Where the deoxidation curve of a liquid metal turns upward

Question and premises

I want the dissolved oxygen content of a liquid metal that is in equilibrium with the oxide MₘOₙ, as a function of its content of the deoxidizer M. The aim is to find where this content is lowest, and under which conditions such a lowest point exists.

My premises are these.
(a) Temperature T and pressure are fixed, and the melt coexists with pure MₘOₙ along the whole curve.
(b) M and O dissolve as single atoms. I write x = [pct M] and y = [pct O] for their mass percentages, taken as pure numbers.
(c) Activities refer to the 1 mass percent standard state: a_M = f_M x and a_O = f_O y, with f_M and f_O going to 1 at infinite dilution.
(d) The activity coefficients follow the first-order Wagner form with constant parameters:

log f_M = e_M^M x + e_M^O y
log f_O = e_O^M x + e_O^O y

The subscript names the solute whose coefficient is meant, and the superscript names the solute that changes it. "log" has base ten, "ln" is natural.

Step 1. The equilibrium condition

Let a small amount dξ of oxide dissolve by MₘOₙ = m[M] + n[O]. The Gibbs energy changes by (m μ_M + n μ_O − μ_oxide) dξ. At equilibrium this vanishes for either sign of dξ, so

m μ_M + n μ_O = μ_oxide.

I insert μ_M = μ°_M + RT ln a_M and μ_O = μ°_O + RT ln a_O. The oxide is pure, so μ_oxide = μ°_oxide. With ΔG° = m μ°_M + n μ°_O − μ°_oxide this becomes

m ln a_M + n ln a_O = ln K, where ln K = −ΔG°/(RT).

K belongs to the dissolution reaction, so a more positive ΔG° means a smaller K.

Step 2. Separating the two variables

With premises (c) and (d), ln a_M = ln x + ln 10 (e_M^M x + e_M^O y), and ln a_O = ln y + ln 10 (e_O^M x + e_O^O y). I collect the coefficients of x and of y in

a = ln 10 (m e_M^M + n e_O^M)
b = ln 10 (m e_M^O + n e_O^O).

The equilibrium condition then has y on the left and x on the right:

n ln y + b y = ln K − m ln x − a x. (1)

I call the left side G(y) and the right side H(x).

Step 3. What dilute oxygen has to mean

The derivative of the left side is G′(y) = n/y + b. If b ≥ 0, it is positive for every y > 0. If b < 0, it is positive for

y < −n/b. (2)

I take (2) as the meaning of "dilute oxygen" when b is negative. On this branch G increases steadily with y, so each value of H(x) that G reaches belongs to one y, and a smaller H means a smaller y.

For b < 0 the largest value of G is n ln(−n/b) − n, reached at y = −n/b. The branch therefore exists at those x for which H(x) lies below this value.

Step 4. The minimum

Because y rises and falls with H, I need the lowest point of H. Its derivative is

H′(x) = −m/x − a.

If a ≥ 0, this is negative for all x > 0. Oxygen then falls steadily as M is added, and there is no minimum.

If a < 0, H′ is negative below x* = −m/a, zero at x*, and positive above it. So H has its lowest value at x*, and so does y, provided the branch exists there. Written out,

[pct M]* = −m / [ln 10 (m e_M^M + n e_O^M)], with the condition m e_M^M + n e_O^M < 0. (3)

Neither b nor K appears in (3). The parameters e_M^O and e_O^O can change the oxygen level at the minimum, but they do not move the minimum along the x axis. The same holds for ΔG° when the interaction parameters are held fixed. I did not have to set the oxygen terms to zero to get the position; condition (2) was enough.

Step 5. The slope along the curve

Differentiating (1) along the curve gives (n + b y) d ln y = −(m + a x) d ln x. With a = −m/x* this is

d log y / d log x = −(m/n) (1 − x/x*) / (1 + b y/n). (4)

If all interaction parameters are zero, then a = b = 0, and (1) gives the ideal slope −m/n directly. If b y is dropped against n but a is kept, the slope is −(m/n)(1 − x/x*). It has half its ideal size at x = x*/2, vanishes at x*, and has the opposite sign but the full ideal size at x = 2x*.

Step 6. The oxygen level

Let y₀ be the solution of (1) with b = 0:

y₀(x) = K^(1/n) x^(−m/n) exp(−a x/n).

At x* the exponent −a x*/n equals m/n, so

y₀(x*) = K^(1/n) (x*)^(−m/n) exp(m/n). (5)

The ideal line at the same x is K^(1/n) (x*)^(−m/n). At its minimum the b = 0 curve thus lies above the ideal line by the factor exp(m/n), whatever the values of the interaction parameters that produced x*.

Dividing y₀(x) by (5) gives the shape of the curve:

y₀(x)/y₀(x*) = [(x*/x) exp(x/x* − 1)]^(m/n).

To restore b, I divide (1) by n and exponentiate, which gives y exp(b y/n) = y₀. Multiplying by b/n brings this to the form w exp(w) = b y₀/n with w = b y/n. Its solution is the Lambert function W:

y = (n/b) W(b y₀/n). (6)

For b < 0 I need the principal branch, since there w > −1, which is condition (2). The solution is real if y₀ ≤ −n/(b exp(1)). For b < 0 the relation y = y₀ exp(−b y/n) also shows that y is larger than y₀.

Step 7. Content and activity do not turn together

At x* the oxygen content is stationary, dy = 0. From the expression for ln a_O in Step 2,

d ln a_O / d ln x = ln 10 e_O^M x* at x = x*. (7)

For negative e_O^M the oxygen activity is still falling where the oxygen content has stopped falling. Added M lowers f_O, and the melt then holds more oxygen at a given activity. Beyond x* this effect outweighs the fall in activity, and the content rises.

Step 8. A constraint on the cross parameters

For numbers I need both e_O^M and e_M^O, and I may not choose them independently. Let N_M and N_O be the amounts of the solutes, w_M and w_O their molar masses, and Q the total mass of the melt, so that x = 10² N_M w_M/Q and y = 10² N_O w_O/Q. At fixed T and pressure, the mixed second derivatives of the Gibbs energy are equal:

∂μ_M/∂N_O = ∂μ_O/∂N_M.

Adding oxygen raises Q, so ∂ ln x/∂N_O = −w_O/Q. In the limit of infinite dilution, ∂y/∂N_O goes to 10² w_O/Q and ∂x/∂N_O goes to zero. The other side follows by exchanging M and O. Cancelling RT/Q leaves

w_O (10² ln 10 e_M^O − 1) = w_M (10² ln 10 e_O^M − 1),

and therefore

e_M^O = (w_M/w_O) e_O^M + (1 − w_M/w_O)/(10² ln 10). (8)

The derivation uses the infinitely dilute limit. I impose (8) on the constants of premise (d), which are the slopes of log f in that limit.

Illustration: Si in liquid Ni

I take a model melt of Si and O in liquid Ni at 1873 K, coexisting with pure SiO₂, so m = 1 and n = 2. The thermodynamic parameters are assumed: ΔG° = 180 kJ/mol for SiO₂ = [Si] + 2[O], e_Si^Si = 0.1, e_O^Si = −0.15 and e_O^O = −0.2. The results below are therefore those of the model. The atomic masses are 28.085 amu for Si and 15.999 amu for O.

Relation (8) gives e_Si^O = −0.267. The sum that decides whether there is a minimum is e_Si^Si + 2 e_O^Si = −0.200. It is negative, so the minimum exists if the dilute branch does. From (3),

[pct Si]* = 2.17.

The equilibrium constant is K = 9.55 × 10⁻⁶. Equation (5) then gives y₀(x*) = 34.58 ppm by mass, where 1 mass percent is 10⁴ ppm. This is 1.65 times the ideal value at the same silicon content.

With the oxygen terms kept, b = −1.53, and (6) gives 34.68 ppm, which is higher by 0.27 percent. The limit in (2) is y = 1.30 mass percent, and the minimum lies below it, on the dilute branch.

To see the turn, I evaluate (6) at half the silicon content of the minimum, at the minimum, and at twice that content:

[pct Si] = 1.09: oxygen 38.2 ppm, 10⁴ a_O = 26.2
[pct Si] = 2.17: oxygen 34.7 ppm, 10⁴ a_O = 16.4
[pct Si] = 4.34: oxygen 40.4 ppm, 10⁴ a_O = 9.01

The oxygen content falls and then rises, while the oxygen activity falls at both steps. At the minimum itself, (7) gives d ln a_O/d ln x = −0.750. In this model, silicon added beyond 2.17 mass percent lowers the oxygen activity further but raises the amount of oxygen dissolved in the nickel.

Oxygen content and oxygen activity respond differently to added silicon: both are plotted against [pct Si] for the model melt at 1873 K, with ΔG° and the interaction parameters held at the values above. The content passes through its minimum at x* = 2.17, marked by the vertical line, while the activity keeps falling over the whole range shown.

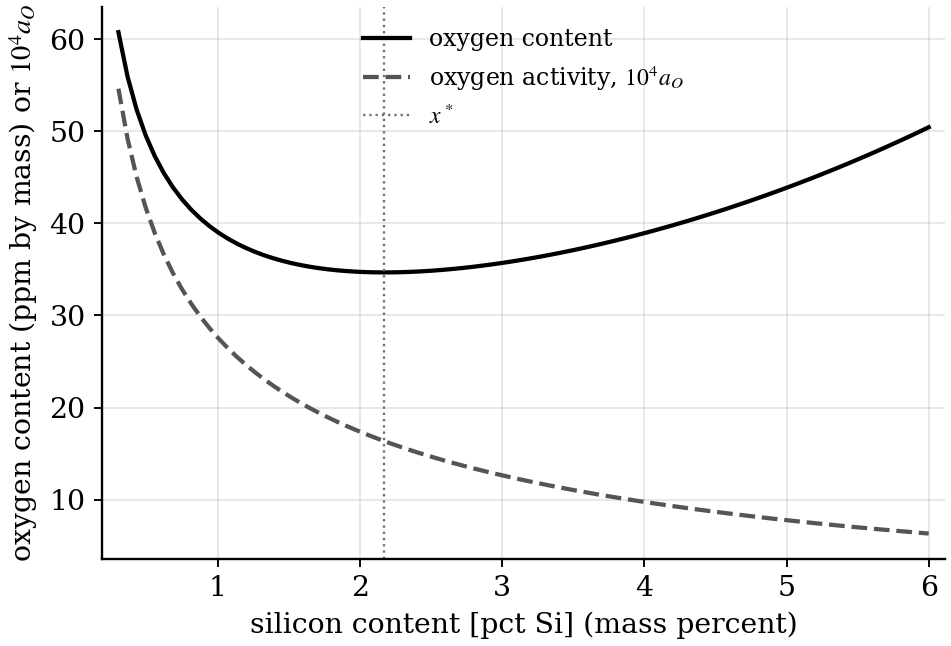

